When a charged-defect supercell is lengthened along one side only, many expect the image error to shrink, or at worst to level off at a value set by the neighbours that stay close. Part of the error does stay constant, and its size can be found from two readings. The example is a point charge of $+2e$ in a uniform medium with dielectric constant 9, repeated periodically with a neutralizing background. Only the leading electrostatic term is calculated.

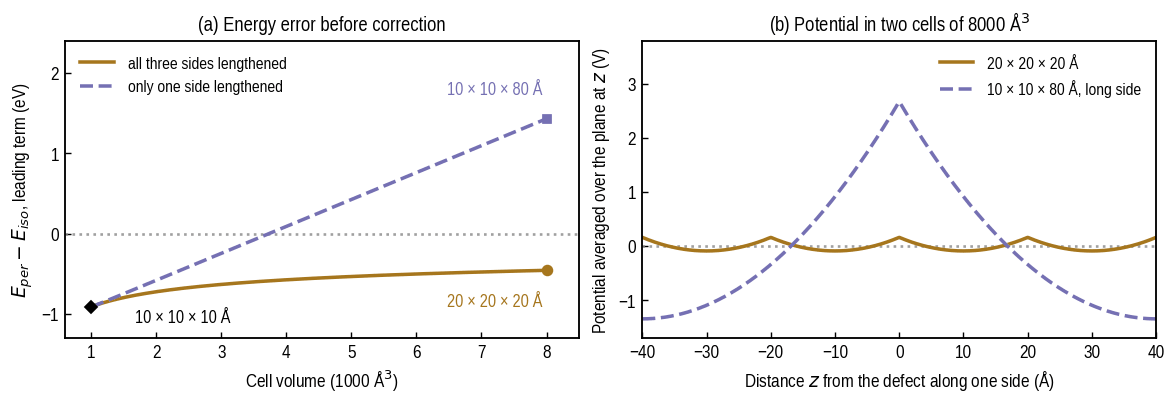

**Splitting the error**

With the potential averaging to zero over the cell, $E_{\rm per}-E_{\rm iso}$ is half the defect charge times the potential at the defect, its own isolated potential removed. That potential has two parts:

- the planar average at $z=0$, as if each layer of defects were a uniformly charged sheet;
- a lateral remainder, because the charge sits at points and does not act on itself.

Call their energies $E_{\rm sheet}$ and $E_{\rm lat}$. For charge $+2e$, half the charge is $e$, so a height in volts in panel (b) is the same number of eV in panel (a).

**Two readings**

For the 10 × 10 × 80 Å cell, take the tip of the dashed curve in (b) and the square in (a):

$$E_{\rm sheet}=2.67\pm0.05\ \text{eV},\qquad E_{\rm per}-E_{\rm iso}=1.43\pm0.03\ \text{eV}.$$

The difference is the part that isn't plotted:

$$E_{\rm lat}=1.43-2.67=-1.24\pm0.06\ \text{eV},$$

with the reading errors combined in quadrature. The sign is negative because a uniform sheet places charge right next to the defect, where the real layer has no other charge.

**What the long side changes**

Lateral variations of the potential from other layers die off exponentially with their distance. Once the long side $c$ is at least as large as the width $a$, $E_{\rm lat}$ therefore hardly depends on $c$. This is the plateau one might have expected.

The sheet term prevents it. At fixed width, the charge per area of each layer is fixed, while its compensating background is spread over the whole length $c$. The field beside the layer keeps its strength but takes longer to fall to zero, so the potential at the layer rises in proportion to $c$. Hence, for a width of 10 Å,

$$E_{\rm per}-E_{\rm iso}\approx E_{\rm lat}+2.67\ \text{eV}\times\frac{c}{80\ \text{Å}}.$$

The two parts cancel at

$$c_0=80\ \text{Å}\times\frac{1.24}{2.67}=37\pm1\ \text{Å}.$$

Multiply by the cross-section of 100 Å² and compare with the place where the dashed line in (a) meets the dotted one. The error vanishes there by cancellation, not by convergence: the line passes through zero with its slope unchanged.

**A test on the other cell**

The lateral term scales as $1/a$, so for a width of 20 Å it should be half as large, $-0.62\pm0.03$ eV. Add the height of the solid curve's cusp at $z=0$ in (b), again reading volts as eV. The sum should land on the round marker in (a), and it does within the reading error. The cube thus keeps a negative error because its sheet term is too small to offset the lateral one.

**Consequence for a convergence series**

At fixed shape, both terms fall as $1/a$, which is why enlarging all three sides works. At fixed width, extending the long side has no finite limit to extrapolate to. Even the intercept of the straight line at $c=0$ isn't the isolated energy: it lies below it by $|E_{\rm lat}|$, about 1.2 eV here. A series in $c$ alone can recover the isolated energy only if both the linear term and this constant are corrected.